## Luminescence decay time and carrier lifetime

### The premises

**Student:** The light from an excited n-type layer comes from its excess carriers. If they disappear with a lifetime $\tau$, why should the light not decay with the same $\tau$?

**Lecturer:** Because a band-to-band transition takes an electron and a hole, so the emission depends on two densities. When both are falling, their product falls faster than either. To turn that into a formula we need five premises.

1. The layer is uniform and held at a temperature $T$. Its donors, of density $N_D$, are fully ionised and uncompensated. The equilibrium electron and hole densities are $n_0$ and $p_0$, and we write $N=n_0+p_0$.
2. A pulse that ends at $t=0$ leaves a uniform excess density $\Delta n_0$. Transport, surface recombination, excitons and charge stored in traps are omitted. Neutrality then makes the electron and hole excesses equal: $n=n_0+\Delta n$ and $p=p_0+\Delta n$.
3. The carriers in each band are thermalised at $T$ and obey Boltzmann statistics. Band energies and transition probabilities do not depend on the carrier densities.
4. The detector responds instantly and records a fixed fraction $\eta$ of the spontaneous band-to-band photons, summed over the emission band, with the equilibrium background subtracted. Stimulated emission and reabsorption of the luminescence are omitted.
5. The net recombination rate per unit volume, through all channels together, is $U=\Delta n/\tau$ with a constant $\tau$. This $\tau$ is the carrier lifetime.

By high injection I mean $\Delta n\gg N$, and by low injection $\Delta n\ll N$.

**Student:** I am given the doping, not $n_0+p_0$. How are they related?

**Lecturer:** Neutrality in equilibrium gives $n_0-p_0=N_D$. The law of mass action for Boltzmann statistics gives $n_0p_0=n_i^2$, where $n_i$ is the intrinsic density. Since $(n_0+p_0)^2=(n_0-p_0)^2+4n_0p_0$,

$$N=\sqrt{N_D^2+4n_i^2},\qquad n_i^2=N_cN_v\,e^{-E_g/k_BT}. \tag{1}$$

Here $N_c$ and $N_v$ are the effective densities of states of the conduction and valence bands, $E_g$ is the band gap and $k_B$ is Boltzmann's constant. For $n_i\ll N_D$, $N$ reduces to the donor density.

### The emitted light

**Student:** You say the emission goes as the product of two densities. But the carriers are spread over many energies, each with its own transition probability. Why should the totals $n$ and $p$ be enough?

**Lecturer:** Because under premise 3 the shape of each distribution is independent of its density. A conduction state $i$ lying $\varepsilon_i$ above the band edge is occupied with probability $f_i$, and a valence state $j$ lying $\varepsilon_j$ below its band edge is empty with probability $g_j$, where

$$f_i=\frac{n}{N_c}\,e^{-\varepsilon_i/k_BT},\qquad g_j=\frac{p}{N_v}\,e^{-\varepsilon_j/k_BT}.$$

Let $w_{ij}$ be the probability per unit time of a radiative transition from a filled $i$ to an empty $j$, including any phonon assistance at the temperature $T$. In a volume $V$ the emission rate per unit volume is

$$r=\frac1V\sum_{i,j}w_{ij}f_ig_j=B\,np,\qquad B=\frac{1}{VN_cN_v}\sum_{i,j}w_{ij}\,e^{-(\varepsilon_i+\varepsilon_j)/k_BT}. \tag{2}$$

The densities have come out of the sum. What remains, the radiative coefficient $B$, is constant during the decay because $T$ is constant.

Now subtract the equilibrium emission $Bn_0p_0$, as premise 4 requires. By premise 2,

$$np-n_0p_0=(n_0+\Delta n)(p_0+\Delta n)-n_0p_0=\Delta n\,(\Delta n+N).$$

The detected photon rate is therefore

$$I=K\,\Delta n\,(\Delta n+N),\qquad K=\eta VB. \tag{3}$$

The term $N\Delta n$ counts excess carriers recombining with equilibrium partners. The term $\Delta n^2$ counts excess electrons recombining with excess holes.

### The decay rate

**Student:** Then the signal contains $K$, and I know neither the collection efficiency nor $B$. How can I get a time out of it?

**Lecturer:** By taking a logarithmic derivative, in which a constant factor drops out. Define the instantaneous luminescence decay rate $\Gamma$ and the luminescence decay time $\tau_{\mathrm{PL}}$ by

$$\Gamma=\frac{1}{\tau_{\mathrm{PL}}}=-\frac{d\ln I}{dt}. \tag{4}$$

For a single exponential this returns its time constant. For any other curve it is the magnitude of the local slope of $\ln I$ against $t$.

After the pulse there is no external generation and no transport, so the continuity equation reads $d\Delta n/dt=-U$. With premise 5,

$$\frac{d\Delta n}{dt}=-\frac{\Delta n}{\tau},\qquad \Delta n(t)=\Delta n_0\,e^{-t/\tau}. \tag{5}$$

The logarithm of (3) is a constant plus $\ln\Delta n$ plus $\ln(\Delta n+N)$. The chain rule gives

$$\Gamma=-\left(\frac{1}{\Delta n}+\frac{1}{\Delta n+N}\right)\frac{d\Delta n}{dt}. \tag{6}$$

Inserting (5), we obtain the result:

$$\boxed{\;\Gamma=\frac1\tau\left[1+\frac{\Delta n}{\Delta n+N}\right],\qquad \tau_{\mathrm{PL}}=\tau\,\frac{\Delta n+N}{2\Delta n+N}\;} \tag{7}$$

**Student:** Electrons and holes vanish in pairs. How can one of them contribute a full $1/\tau$ to that bracket and the other less?

**Lecturer:** They lose equal numbers, but a logarithmic derivative measures fractional loss. Take $p_0\to0$, so that $p=\Delta n$ and $n=\Delta n+N$. Each population loses $\Delta n/\tau$ carriers per unit volume and time. Dividing by $p$ gives the fractional rate $1/\tau$ for the holes. Dividing by $n$ gives $s/\tau$ for the electrons, where

$$s=\frac{\Delta n}{\Delta n+N}$$

is the share of the electrons that are excess electrons. The fractional rates of two factors add, so $\Gamma=(1+s)/\tau$. At high injection $s\to1$ and both populations decay together. At low injection $s\to0$, because the electron density settles at the level set by the donors while the holes go on decaying.

**Student:** That gives two limits. Could the decay time overshoot somewhere between them?

**Lecturer:** Introduce the injection ratio $x=\Delta n/N$, with initial value $x_0=\Delta n_0/N$. Then

$$\frac{\tau_{\mathrm{PL}}}{\tau}=\frac{x+1}{2x+1}=\frac12+\frac{1}{2(2x+1)},\qquad \frac{d}{dx}\frac{\tau_{\mathrm{PL}}}{\tau}=-\frac{1}{(2x+1)^2}. \tag{8}$$

The derivative is negative for every $x>0$, so there is no overshoot. The ratio tends to $1/2$ as $x\to\infty$ and to $1$ as $x\to0$. Hence

$$\frac{\tau}{2}<\tau_{\mathrm{PL}}<\tau. \tag{9}$$

Since $x$ falls with time, the decay time rises steadily during a transient. It starts a distance $\tau/[2(2x_0+1)]$ above $\tau/2$ and approaches $\tau$, while the carrier lifetime stays the same throughout.

### The shape of the transient

**Student:** A decay time that changes means a bent curve on a logarithmic plot. I would fit that with a fast and a slow exponential and conclude that there are two recombination processes. What is wrong with that?

**Lecturer:** The fit would succeed, but the conclusion would not follow. Substitute (5) into (3):

$$I(t)=KN^2\left(x_0^2\,e^{-2t/\tau}+x_0\,e^{-t/\tau}\right). \tag{10}$$

One lifetime has produced two exponentials. Their time constants are $\tau/2$ and $\tau$, and the ratio of the fast amplitude to the slow one is $x_0$.

These relations also let you test your reading. Suppose there were two independent populations, each excited in proportion to the pulse and each emitting in proportion to its own density. Doubling the excitation would double both amplitudes and leave their ratio unchanged. In (10), doubling $\Delta n_0$ multiplies the fast amplitude by 4 and the slow one by 2.

**Student:** And where is the bend?

**Lecturer:** The two terms of (10) are equal when $x=1$, that is, when $\Delta n=N$. For $x_0>1$ this happens at a time $t_*$, and (5), (8) and (10) give

$$t_*=\tau\ln x_0,\qquad \tau_{\mathrm{PL}}(t_*)=\frac{2\tau}{3},\qquad \frac{I(t_*)}{I(0)}=\frac{2}{x_0(x_0+1)}. \tag{11}$$

To see that the curve bends most strongly there, write $s=x/(x+1)$ and use $dx/dt=-x/\tau$. Then $ds/dt=-x/[\tau(x+1)^2]=-s(1-s)/\tau$, and so

$$\frac{d^2\ln I}{dt^2}=-\frac{d\Gamma}{dt}=\frac{s(1-s)}{\tau^2}. \tag{12}$$

This is positive, so $\ln I$ is convex in time. It is largest at $s=1/2$, which is $x=1$.

**Student:** Then I will wait until the bend is over and read $\tau$ from the tail.

**Lecturer:** You can, and we can calculate how much signal the wait costs. Ask that $\tau_{\mathrm{PL}}$ reach a fraction $q$ of $\tau$, with $1/2<q<1$. Equation (8) requires $x+1=q(2x+1)$, whose solution is

$$x_q=\frac{1-q}{2q-1},\qquad x_q+1=\frac{q}{2q-1}.$$

Provided $x_0>x_q$, this injection ratio is reached at a time $t_q$, with

$$t_q=\tau\ln\frac{x_0}{x_q},\qquad \frac{I(t_q)}{I(0)}=\frac{q(1-q)}{(2q-1)^2\,x_0(x_0+1)}. \tag{13}$$

For large $x_0$ the remaining fraction of the signal falls as $1/x_0^2$. The signal itself at that moment is $KN^2x_q(x_q+1)$, which does not contain $x_0$. A stronger pulse therefore delays the part of the tail that you want and leaves its brightness unchanged.

### Decay times taken over an interval

**Student:** Suppose I avoid derivatives. I could take two points on the curve, or the time to fall to $1/e$. Would that give me the lifetime?

**Lecturer:** Two points define a time $\tau_{12}=(t_2-t_1)/\ln[I(t_1)/I(t_2)]$. Integrating (4) between them shows that

$$\frac{1}{\tau_{12}}=\frac{1}{t_2-t_1}\int_{t_1}^{t_2}\Gamma\,dt.$$

This is an average of a rate that lies between $1/\tau$ and $2/\tau$. So $\tau_{12}$ obeys the bounds (9) as well, and its value depends on the interval you choose.

The $1/e$ time $t_e$ is the case $t_1=0$ and $I(t_2)=I(0)/e$. By (3), the injection ratio $x_e$ at that moment satisfies $x_e(x_e+1)=x_0(x_0+1)/e$. Taking the positive root and using (5),

$$t_e=\tau\ln\frac{x_0}{x_e},\qquad x_e=\frac12\left[\sqrt{1+\frac{4x_0(x_0+1)}{e}}-1\right]. \tag{14}$$

For large $x_0$ we have $x_e/x_0\to e^{-1/2}$, so $t_e\to\tau/2$. For small $x_0$ we have $x_e/x_0\to e^{-1}$, so $t_e\to\tau$.

**Student:** The area under the curve includes the whole tail. Surely that restores $\tau$?

**Lecturer:** Integrate (10) term by term. The fast term contributes $KN^2x_0^2\tau/2$ and the slow term $KN^2x_0\tau$. Dividing by $I(0)=KN^2x_0(x_0+1)$ gives the area time

$$\tau_A=\frac{1}{I(0)}\int_0^\infty I\,dt=\tau\,\frac{x_0+2}{2(x_0+1)}. \tag{15}$$

This too tends to $\tau/2$ for large $x_0$. The reason is that the slow term carries a fraction $2/(x_0+2)$ of the photons, and that fraction goes to zero.

How strong can the pulse be before these times stop measuring the lifetime? The plot shows the initial decay time $\tau_{\mathrm{PL}}(0)$ from (8), the $1/e$ time from (14) and the area time from (15), each divided by the constant lifetime $\tau$, against the initial injection ratio $x_0$. All three are close to $\tau$ only for $x_0\ll1$ and fall towards $\tau/2$ as $\Delta n_0$ passes $N$, so taking an interval or the whole area merely shifts the fall to a slightly stronger pulse.

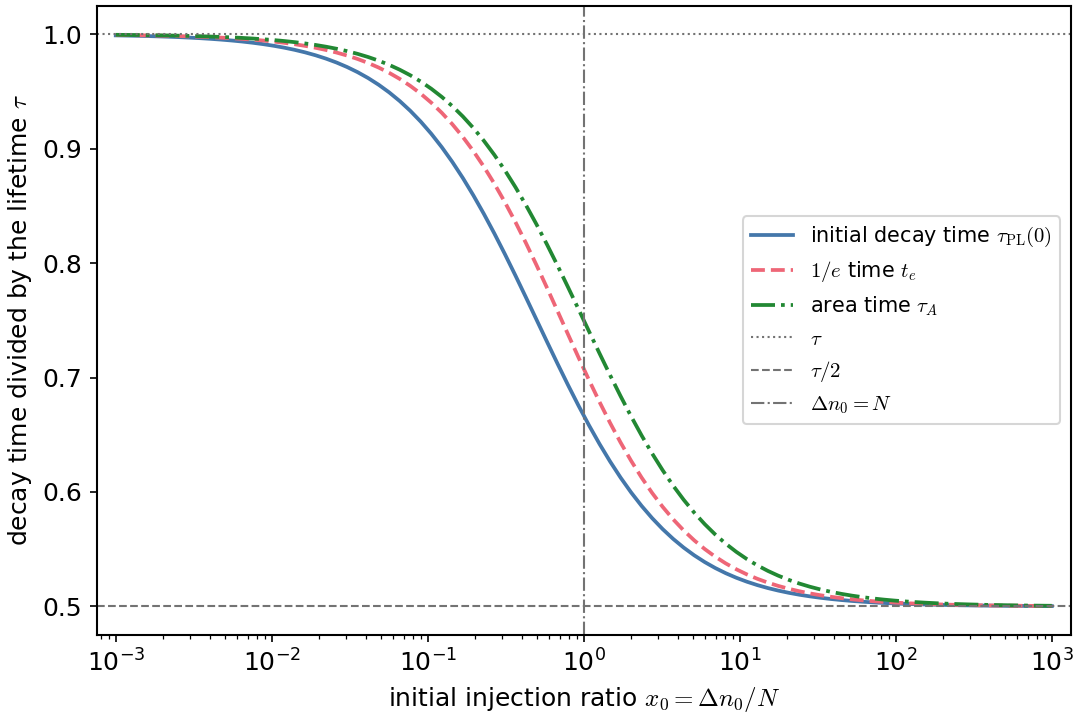

**Student:** Then how do I recover the lifetime without waiting for the tail?

**Lecturer:** If you know $x_0$, undo the quadratic. Equation (3) says that $x(x+1)=x_0(x_0+1)\,I(t)/I(0)$, whose positive root is

$$x(t)=\frac12\left[\sqrt{1+4x_0(x_0+1)\,\frac{I(t)}{I(0)}}-1\right]. \tag{16}$$

By (5), $\ln x$ plotted against $t$ is a straight line of slope $-1/\tau$. Equivalently, multiply the local decay time by $1+s$ at the same instant, since (7) says $\tau=(1+s)\,\tau_{\mathrm{PL}}$.

### The premise of a constant lifetime

**Student:** I still object to premise 5. Every photon removes a pair, so the loss rate contains the term $B\,\Delta n(\Delta n+N)$. How can you keep that quadratic term in the signal and assume a linear loss?

**Lecturer:** Premise 5 neglects its curvature in the carrier balance, and we can find the error this makes. Equation (6) was obtained without premise 5. For any recombination law $U(\Delta n)$, define the instantaneous carrier lifetime $\tau_c=\Delta n/U$. Then $d\Delta n/dt=-\Delta n/\tau_c$, and (6) becomes

$$\Gamma=\frac{1+s}{\tau_c(\Delta n)}. \tag{17}$$

So the factor $1+s$ follows from premises 1 to 4, as does the inversion (16). Premise 5 supplies the exponential (5) and the formulas built on it.

Now take a nonradiative channel with constant lifetime $\tau_0$ and add the radiative one, so that $U=\Delta n/\tau_0+B\,\Delta n(\Delta n+N)$. Equation (17) gives

$$\Gamma=\frac{(1+s)(1+\rho)}{\tau_0},\qquad \rho=B\tau_0(\Delta n+N). \tag{18}$$

At a given $\Delta n$, the rate exceeds that of (7) with $\tau=\tau_0$ by the fraction $\rho$, which is the ratio of radiative to nonradiative recombination. This fraction is largest at $t=0$. When $B\tau_0(\Delta n_0+N)\ll1$, the radiative loss can thus be neglected throughout the transient, and premise 5 holds with $\tau=\tau_0$.

**Student:** That assumes the nonradiative lifetime is constant. Is it, if the recombination goes through a deep level?

**Lecturer:** Take the Shockley–Read–Hall law for a single level, with nondegenerate carriers and a quasi-steady occupation of the level:

$$U=\frac{np-n_0p_0}{\tau_p(n+n_1)+\tau_n(p+p_1)}.$$

Here $\tau_p$ is the hole capture time when all the centres hold an electron, and $\tau_n$ is the electron capture time when all are empty. The densities $n_1$ and $p_1$ are those the bands would have with the Fermi level at the trap level. For a deep level in an n-type layer we take the limit in which $n_1$, $p_1$ and $p_0$ are dropped. Then $n=\Delta n+N$ and $p=\Delta n$, and dividing $\Delta n$ by $U$ gives

$$\tau_c=\tau_p+\tau_n s,\qquad \tau_{\mathrm{PL}}=\frac{\tau_p+\tau_n s}{1+s}. \tag{19}$$

The lifetime departs from $\tau_p$ by a fraction smaller than $\tau_n/\tau_p$. For this centre, premise 5 is therefore the limit $\tau_n/\tau_p\to0$, with $\tau=\tau_p$.

**Student:** And outside that limit, does the decay time still rise during the transient?

**Lecturer:** That depends on the capture times. By (19), the decay time runs from $(\tau_p+\tau_n)/2$ at high injection to $\tau_p$ at low injection, and

$$\frac{d\tau_{\mathrm{PL}}}{ds}=\frac{\tau_n-\tau_p}{(1+s)^2}.$$

Since $s$ falls with time, the decay time rises if $\tau_n<\tau_p$ and falls if $\tau_n>\tau_p$. If $\tau_n=\tau_p$, the factor $1+s$ cancels. The light is then a single exponential with time constant $\tau_p$, although the carrier lifetime changes from $2\tau_p$ to $\tau_p$ between the two limits.

**Student:** So a bent luminescence curve does not prove that the lifetime varies, and a straight one does not prove that it is constant.

**Lecturer:** Yes: (10) is a counterexample to the first inference and (19) with equal capture times to the second. In both cases (17) converts the decay time into the lifetime once the injection ratio is known.

### A numerical illustration

**Student:** How large is the difference for an n-type 4H-SiC epilayer doped to 10¹⁵ cm$^{-3}$ and excited to 10¹⁷ cm$^{-3}$?

**Lecturer:** We treat it as a model layer obeying the five premises, at an assumed temperature of 300 K and with an assumed constant lifetime of 1000 ns. The times that follow belong to this model and are not measured properties of 4H-SiC.

For the gap we take 3.26 eV, a compiled value listed by Deguchi (2016) without a temperature, and use it at our temperature. For $N_c$ and $N_v$ we take an assumed common value of 10¹⁹ cm$^{-3}$. Equation (1) then gives an intrinsic density of 4.1 × 10⁻⁹ cm$^{-3}$, so $N$ equals $N_D$ to all the figures we print. The largest occupation probability, $(N+\Delta n_0)/N_c$ at the conduction band edge, is 0.010, which is small compared with 1 as premise 3 requires.

To check premise 5 against the radiative loss, take an assumed $B$ of 10⁻¹⁴ cm$^3$/s and set $\tau_0$ equal to our lifetime. By (18), that loss would raise the decay rate at any given $\Delta n$ in the transient by at most 0.10 percent.

The initial injection ratio is $x_0$ = 100. Equations (5), (10) and (7) give the following transient, in which the fourth row is the crossover $t_*$.

| $t$ (ns) | $\Delta n$ (cm$^{-3}$) | $I/I(0)$ | $\tau_{\mathrm{PL}}$ (ns) |
|---|---|---|---|
| 0 | 1.00 × 10¹⁷ | 1 | 502.5 |
| 2000 | 1.35 × 10¹⁶ | 0.0195 | 517.8 |
| 4000 | 1.83 × 10¹⁵ | 5.13 × 10⁻⁴ | 607.2 |
| 4605 | 1.00 × 10¹⁵ | 1.98 × 10⁻⁴ | 666.7 |
| 6000 | 2.48 × 10¹⁴ | 3.06 × 10⁻⁵ | 834.3 |
| 8000 | 3.35 × 10¹³ | 3.43 × 10⁻⁶ | 968.6 |
| 10000 | 4.54 × 10¹² | 4.52 × 10⁻⁷ | 995.5 |

**Student:** Then (14) gives a $1/e$ time of 503.2 ns, and (15) gives an area time of 505.0 ns. Both are about half the lifetime, and the slow term carries 1.96 percent of the photons. How far down would I have to follow the signal for the local decay time to reach a fraction 0.9 of $\tau$?

**Lecturer:** By (13), until the excess density is 1.25 × 10¹⁴ cm$^{-3}$, which takes 6685 ns. The signal is then 1.39 × 10⁻⁵ of its initial value, a fall of 4.9 decades. With the injection ratio known, you can use the start of the curve instead. There the decay time is 502.5 ns and the factor $1+s$ is 1.990, and their product is the carrier lifetime of the model, 1000 ns.